# Choosing a contact screening length for 1 nA/µm

In a Schottky-barrier transistor, the screening length $\lambda$ sets how quickly the bands relax away from the contacts, and so how thick the tunnel barriers are. The case here is a ballistic model of a two-dimensional channel with values close to those of a WSe₂ layer: 350 K, an electron barrier of 0.49 eV at both contacts and WKB tunnelling. The purpose is to find the largest $\lambda$ that still delivers $10^{-3}$ µA/µm when the gate has shifted the channel bands by $\psi = 0.27$ V, at a drain bias $V_d = 0.05$ V.

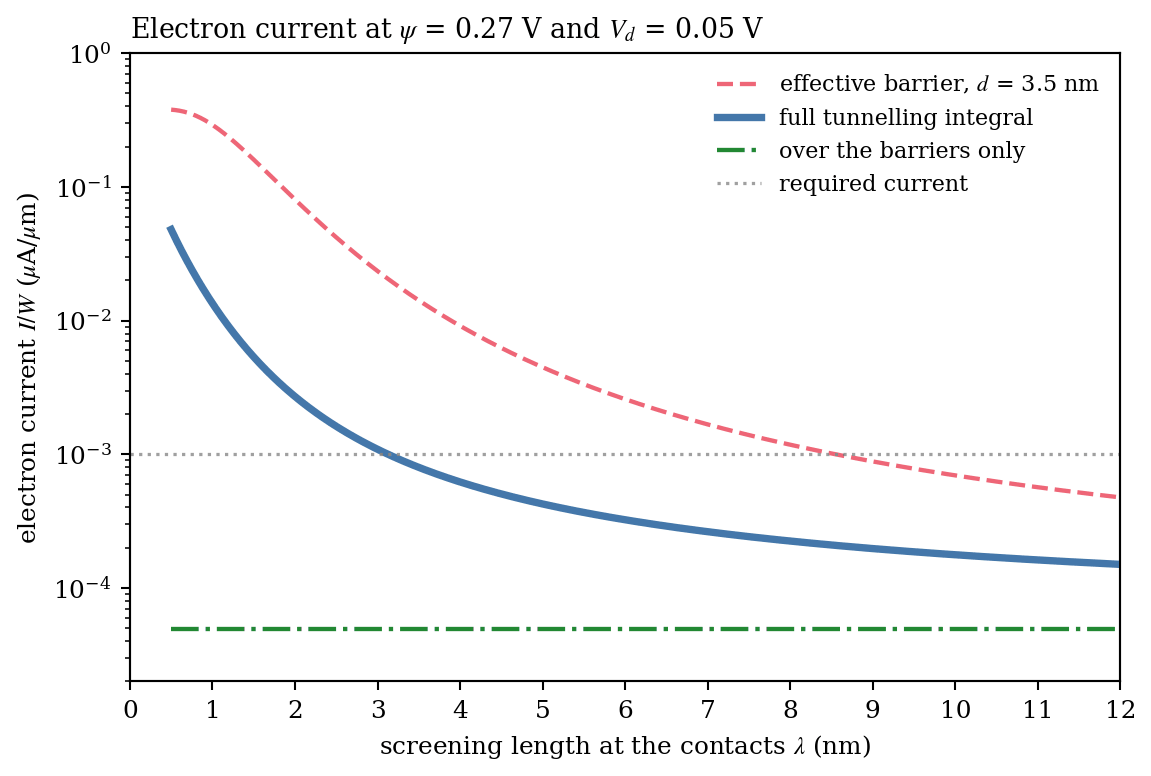

## What is drawn

The horizontal axis gives $\lambda$ from 0 to 12 nm, linearly. The vertical axis gives electron current per width, logarithmically, from about $2\times10^{-5}$ to 1 µA/µm. The curves begin at 0.5 nm.

- **Dotted grey, horizontal:** the required current, $10^{-3}$ µA/µm.
- **Dash-dotted green, horizontal:** current passing over the barriers only, at about $5\times10^{-5}$, the lowest line throughout.
- **Solid blue:** the full tunnelling integral. It starts near $5\times10^{-2}$, drops steeply, crosses the dotted line just right of the 3 nm tick, then flattens to $1.5\times10^{-4}$ at 12 nm, still three times the green level.
- **Dashed salmon:** a shortcut that treats any barrier thinner than $d = 3.5$ nm as transparent. It starts almost flat near 0.4, bends downward and stays above blue everywhere, meeting the dotted line only near 8.5 nm. The gap between the two curves widens from a factor of 8 at the left end to about 30 near 2 nm, then narrows to 3 at the right end.

## What it means for the design

Follow the dotted line from the left. Blue drops below it at $\lambda \approx 3.1$ nm, and that is the limit. From there to 8.5 nm the curves disagree: salmon passes contacts that blue rejects. Straight below the salmon crossing, blue stands at only about $2\times10^{-4}$ µA/µm, a fifth of what is needed.

A constant correction factor doesn't rescue the shortcut. On this logarithmic axis it would slide salmon down unchanged, but the uneven gap shows that the shapes differ. Slid down to meet blue at the left end, salmon would still cross the dotted line near 4.2 nm; matched at the right end, near 5.6 nm. Both are too long.

A sensible target is $\lambda = 2.5$ nm. Blue then stands at about $1.6\times10^{-3}$ µA/µm, and a 20% overshoot in $\lambda$, to 3 nm, still meets the requirement.

For another required current, move the dotted line and read its new crossing with blue. One decade up, the limit shrinks to a little above 1 nm; a factor of five down, it stretches to about 9 nm, because blue is so much flatter there.

These lengths hold for the stated barrier, temperature and biases; a different contact barrier needs its own blue curve.

Cost: the calculation behind this needed 0.31 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
